\section*{Two thermal conductivities of a reactor gas}

\textbf{Student.} A stagnant, equimolar H$_2$--N$_2$ mixture at 900 K sits between a hot and a cold plate. How can one gas have two thermal conductivities?

\textbf{Lecturer.} The two belong to different conditions on the composition. Let 1 be N$_2$ and 2 be H$_2$. The gas is ideal, unreactive and at uniform pressure. Let $\mathbf J_1=-\mathbf J_2$ be the molar flux of species 1 relative to the molar-average velocity. The diffusion coefficient $D_{12}>0$ and the thermal diffusion factor $\alpha$ are defined by
\begin{equation}
\mathbf J_1=-cD_{12}\left(\nabla x_1+\alpha x_1x_2\,\frac{\nabla T}{T}\right),
\label{flux}
\end{equation}
where $c$ is the total molar concentration. With this sign, a positive $\alpha$ drives species 1 towards the cold plate. Exchanging the labels changes the sign of $\alpha$.

\textbf{Student.} At uniform composition, then, something diffuses, and it carries enthalpy. Does that count as conduction?

\textbf{Lecturer.} It has to be subtracted. Let $\mathbf q$ be the heat flux relative to the mass-average velocity, $\mathbf j_i$ the molar fluxes in that same frame, and $h_i$ the molar enthalpies. Both conductivities refer to the reduced heat flux
\begin{equation}
\mathbf q'=\mathbf q-\sum_i h_i\mathbf j_i .
\end{equation}
Then $k_{\mathrm u}$ is defined by $\mathbf q'=-k_{\mathrm u}\nabla T$ at $\nabla x_1=0$, and $k_{\mathrm s}$ by $\mathbf q'=-k_{\mathrm s}\nabla T$ at $\mathbf J_1=0$, when Soret separation has stopped diffusion. The claim is
\begin{equation}
k_{\mathrm u}-k_{\mathrm s}=cRD_{12}\,\alpha^2x_1x_2\ \ge 0 .
\label{result}
\end{equation}

\subsection*{First derivation: entropy production and reciprocity}

\textbf{Student.} Where does a relation between heat flow and diffusion come from?

\textbf{Lecturer.} From the entropy balance. Let $s$, $u$ and $v=1/\rho$ be entropy, internal energy and volume per unit mass, $\mu_i$ the molar chemical potentials, and $\mathbf v_m$ the mass-average velocity. Without viscous stress,
\begin{align}
T\,ds&=du+p\,dv-\sum_i\mu_i\,d(c_i/\rho),\\
\rho\,\frac{du}{dt}&=-\nabla\!\cdot\mathbf q-p\nabla\!\cdot\mathbf v_m,\qquad
\rho\,\frac{dv}{dt}=\nabla\!\cdot\mathbf v_m,\qquad
\rho\,\frac{d(c_i/\rho)}{dt}=-\nabla\!\cdot\mathbf j_i .
\end{align}
Inserting the balances and splitting off a divergence leaves the entropy production
\begin{equation}
\sigma=\mathbf q\cdot\nabla\frac1T-\sum_i\mathbf j_i\cdot\nabla\frac{\mu_i}{T}.
\end{equation}
The Gibbs--Helmholtz relation gives $\nabla(\mu_i/T)=(\nabla_T\mu_i)/T-h_i\nabla T/T^2$, where $\nabla_T$ holds $T$ fixed. Hence
\begin{equation}
\sigma=-\mathbf q'\cdot\frac{\nabla T}{T^2}-\frac1T\sum_i\mathbf j_i\cdot\nabla_T\mu_i .
\end{equation}

\textbf{Student.} Those are fluxes in the mass-average frame. You defined $\mathbf J_1$ in the molar one.

\textbf{Lecturer.} The two differ by $\mathbf j_i=\mathbf J_i+c_i\mathbf w$, with one velocity $\mathbf w$ for both species. At uniform pressure the Gibbs--Duhem relation gives $\sum_i c_i\nabla_T\mu_i=0$, so $\mathbf w$ drops out. For an ideal gas $\nabla_T\mu_i=RT\,\nabla x_i/x_i$, and with $\nabla x_2=-\nabla x_1$
\begin{equation}
\sum_i\mathbf j_i\cdot\nabla_T\mu_i
=\mathbf J_1\cdot\nabla_T(\mu_1-\mu_2)
=\frac{RT}{x_1x_2}\,\mathbf J_1\cdot\nabla x_1 .
\end{equation}
So $\sigma=\mathbf q'\cdot\mathbf X_q+\mathbf J_1\cdot\mathbf X_1$, with forces
\begin{equation}
\mathbf X_q=-\frac{\nabla T}{T^2},\qquad
\mathbf X_1=-\frac{R\,\nabla x_1}{x_1x_2}.
\end{equation}
The linear laws of an isotropic gas are
\begin{equation}
\mathbf J_1=L_{11}\mathbf X_1+L_{1q}\mathbf X_q,\qquad
\mathbf q'=L_{q1}\mathbf X_1+L_{qq}\mathbf X_q .
\end{equation}
Comparing the first with \eqref{flux}, and the second with the definition of $k_{\mathrm u}$, gives
\begin{equation}
L_{11}=\frac{cD_{12}x_1x_2}{R},\qquad
L_{1q}=cD_{12}\alpha x_1x_2T,\qquad
L_{qq}=k_{\mathrm u}T^2 .
\end{equation}
Onsager reciprocity, without a magnetic field, sets $L_{q1}=L_{1q}$. Therefore
\begin{equation}
\mathbf q'=-k_{\mathrm u}\nabla T-cRTD_{12}\alpha\,\nabla x_1 .
\label{dufour}
\end{equation}
The last term is the Dufour heat flux. When diffusion stops, \eqref{flux} requires
\begin{equation}
\nabla x_1=-\alpha x_1x_2\,\frac{\nabla T}{T},
\label{soret}
\end{equation}
and substitution in \eqref{dufour} gives
\begin{equation}
\mathbf q'=-\left(k_{\mathrm u}-cRD_{12}\alpha^2x_1x_2\right)\nabla T .
\end{equation}
The bracket is $k_{\mathrm s}$, which proves \eqref{result}.

\textbf{Student.} The square is suspicious. Could the Dufour heat not run the other way and make $k_{\mathrm s}$ larger?

\textbf{Lecturer.} Suppose the Dufour term had its own factor $\alpha'$ in place of $\alpha$. The difference would be $cRD_{12}\alpha\alpha'x_1x_2$, and its sign would be open. Reciprocity makes $\alpha'=\alpha$, and the product becomes a square.

\subsection*{Second derivation: collisions of molecules}

\textbf{Student.} Then everything hangs on a theorem you quoted. Can you get the answer without it?

\textbf{Lecturer.} Yes, from the linearised Boltzmann equation. Let the gradients point along $z$, with the gas at rest on average. A molecule has velocity component $V_z$ and total energy $E$, internal energy included. Write its distribution as $f_i=f_i^0(1+\varphi_i)$, where $f_i^0$ is the local Boltzmann distribution with number density $n_i=x_ip/(k_{\mathrm B}T)$. Let $n=n_1+n_2$. Differentiating $\ln f_i^0$ at uniform pressure gives
\begin{equation}
V_z\,\partial_z\ln f_i^0
=V_z\left[\partial_z\ln x_i+\left(\frac{E}{k_{\mathrm B}T}-\frac{h_i}{RT}\right)\partial_z\ln T\right].
\end{equation}
The bracket contains $h_i$, because the normalisation of $f_i^0$ supplies the mean energy and $n_i\propto 1/T$ supplies one further $k_{\mathrm B}T$ per molecule. Define two source functions,
\begin{equation}
a_i=V_z\left(\frac{E}{k_{\mathrm B}T}-\frac{h_i}{RT}\right),\qquad
b_1=\frac{V_z}{x_1},\qquad b_2=-\frac{V_z}{x_2}.
\end{equation}
At uniform pressure the mean velocity does not accelerate, so to first order in the gradients
\begin{equation}
\mathcal C\varphi=-\left(a\,\partial_z\ln T+b\,\partial_zx_1\right).
\label{boltz}
\end{equation}
Here $\mathcal C$ is the linearised collision operator,
\begin{equation}
(\mathcal C\varphi)_i=\sum_j\int f_j^0\,\mathcal W\left(\varphi_i+\varphi_j-\varphi_i'-\varphi_j'\right),
\end{equation}
integrated over the partner's state and both final states. Primes mark final states and $\mathcal W$ is the transition rate.

\textbf{Student.} And what replaces Onsager's theorem?

\textbf{Lecturer.} A symmetry of $\mathcal C$. Take the product $(\psi,\varphi)=\sum_i\int f_i^0\psi_i\varphi_i$ over all states. Detailed balance makes each collision as frequent in equilibrium as its inverse. Exchange the partners, then the initial and final states, and average:
\begin{equation}
(\psi,\mathcal C\varphi)=\frac14\sum_{ij}\int f_i^0f_j^0\,\mathcal W\,
(\psi_i+\psi_j-\psi_i'-\psi_j')(\varphi_i+\varphi_j-\varphi_i'-\varphi_j').
\end{equation}
This is symmetric in $\psi$ and $\varphi$, and non-negative for $\psi=\varphi$.

\textbf{Student.} But $\mathcal C$ gives zero for momentum. Can you solve \eqref{boltz} at all?

\textbf{Lecturer.} Momentum is orthogonal to both sources. For $b$, the two species contribute $k_{\mathrm B}T(n_1/x_1-n_2/x_2)=0$. For $a$, the average of $E$ weighted with $V_z^2$ is the enthalpy per molecule, which the second term subtracts. Particle numbers and energy are even in $V_z$ and also orthogonal. I assume that these are all the collision invariants and that $\mathcal C$ can be solved for sources orthogonal to them. Adding an invariant to a solution leaves its products with $a$ and $b$ unchanged.

Now read off the fluxes. If $w_i$ is the mean velocity of species $i$, then $(b,\varphi)=n(w_1-w_2)$. The number flux of species 1 in the molar frame is $nx_1x_2(w_1-w_2)$, so
\begin{equation}
N_1=x_1x_2\,(b,\varphi),\qquad q'=k_{\mathrm B}T\,(a,\varphi).
\end{equation}
Set $\varphi=-\psi\,\partial_z\ln T$. Then each conductivity is $k_{\mathrm B}(a,\psi)$, with its own $\psi$:
\begin{align}
\text{uniform composition:}\quad&\mathcal C\psi_{\mathrm u}=a,\\
\text{no diffusion:}\quad&\mathcal C\psi_{\mathrm s}=a-\beta b,\qquad (b,\psi_{\mathrm s})=0 .
\end{align}
By \eqref{soret}, $\beta=\alpha x_1x_2$. By \eqref{flux} at uniform composition, $(b,\psi_{\mathrm u})=nD_{12}\alpha$. Let $\chi=\psi_{\mathrm u}-\psi_{\mathrm s}$, so that $\mathcal C\chi=\beta b$. The symmetry of $\mathcal C$ then gives
\begin{align}
k_{\mathrm u}-k_{\mathrm s}
&=k_{\mathrm B}(a,\chi)=k_{\mathrm B}(\mathcal C\psi_{\mathrm u},\chi)
=k_{\mathrm B}(\psi_{\mathrm u},\mathcal C\chi)\nonumber\\
&=k_{\mathrm B}\beta\,(b,\psi_{\mathrm u})
=nk_{\mathrm B}D_{12}\alpha^2x_1x_2 .
\end{align}
Since $nk_{\mathrm B}=cR$, this is \eqref{result} again.

\textbf{Student.} Is the sign now a property of the collisions?

\textbf{Lecturer.} Yes. Because $(b,\psi_{\mathrm s})=0$, we have $\beta(b,\psi_{\mathrm u})=\beta(b,\chi)=(\chi,\mathcal C\chi)$. The difference is therefore $k_{\mathrm B}(\chi,\mathcal C\chi)\ge0$.

\subsection*{Numbers for the equimolar mixture}

\textbf{Student.} Does it matter at 900 K?

\textbf{Lecturer.} Take a model mixture with $x_1=x_2=1/2$ and assumed parameters: pressure 1000 Pa, $D_{12}=$ 0.05 m$^2$\,s$^{-1}$, $\alpha=$ 0.3 and $k_{\mathrm u}=$ 0.2 W\,m$^{-1}$\,K$^{-1}$. The ideal-gas law gives $c=p/(RT)=$ 0.134 mol\,m$^{-3}$. Then
\begin{equation}
k_{\mathrm u}-k_{\mathrm s}=\frac{pD_{12}\alpha^2x_1x_2}{T},
\end{equation}
which is 1.25 mW\,m$^{-1}$\,K$^{-1}$, or 0.62\,\% of $k_{\mathrm u}$.

The thermal diffusion factor $\alpha$ is varied in the plot of $k_{\mathrm u}-k_{\mathrm s}$, for the equimolar mixture and for $x_1=$ 0.1, with $T=$ 900 K, $p=$ 1000 Pa and $D_{12}=$ 0.05 m$^2$\,s$^{-1}$ held fixed. Both curves touch zero at $\alpha=0$ and rise equally on either side, so reversing the sign of $\alpha$ leaves the difference unchanged. At every other $\alpha$ shown, the equimolar mixture has the larger difference.

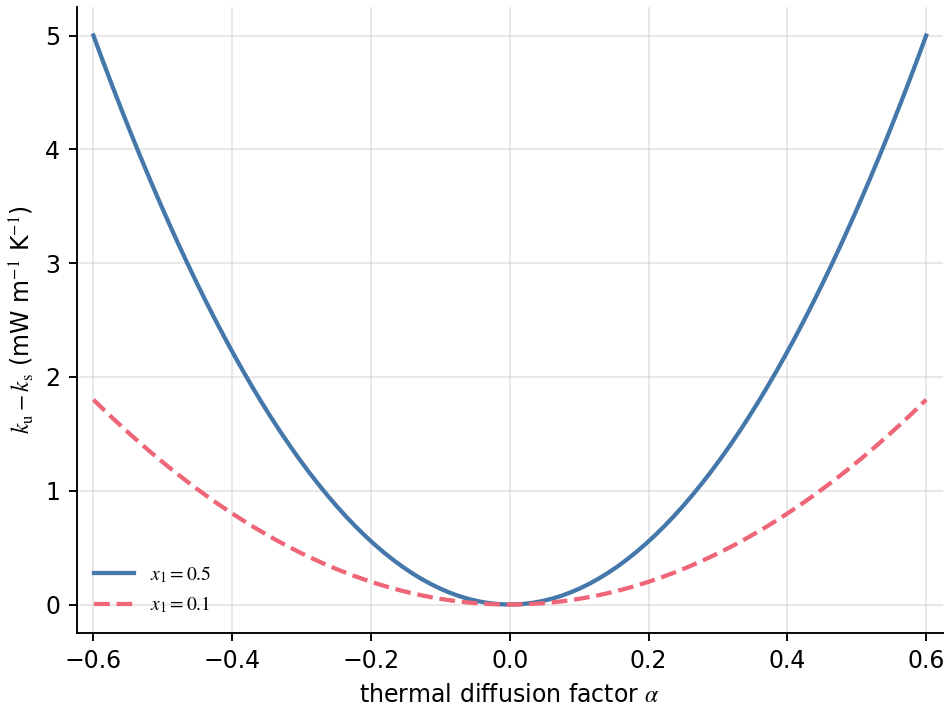

At an assumed temperature gradient of 10 K\,mm$^{-1}$, the steady composition gradient is −0.833 m$^{-1}$. The minus sign means more N$_2$ on the cold side. Establishing this separation lowers the magnitude of the reduced heat flux by 12.5 W\,m$^{-2}$. These values belong to the model.

\subsection*{What each route assumes}

\textbf{Student.} Have you proved it twice, or hidden the same assumption in two places?

\textbf{Lecturer.} Compare the premises. Both routes take an unreactive ideal binary gas at uniform pressure, fluxes linear in the gradients, and \eqref{flux} as the definition of $D_{12}$ and $\alpha$.

The first route adds local equilibrium, through the Gibbs relation, and Onsager reciprocity without a magnetic field. It needs no model of a collision.

The second adds the Boltzmann equation with binary, uncorrelated collisions, detailed balance, and solvability of the linearised equation. It does not assume $L_{q1}=L_{1q}$; the symmetry of $\mathcal C$ does that work. Microscopic reversibility thus enters both: through Onsager's theorem in the first, and collision by collision in the second.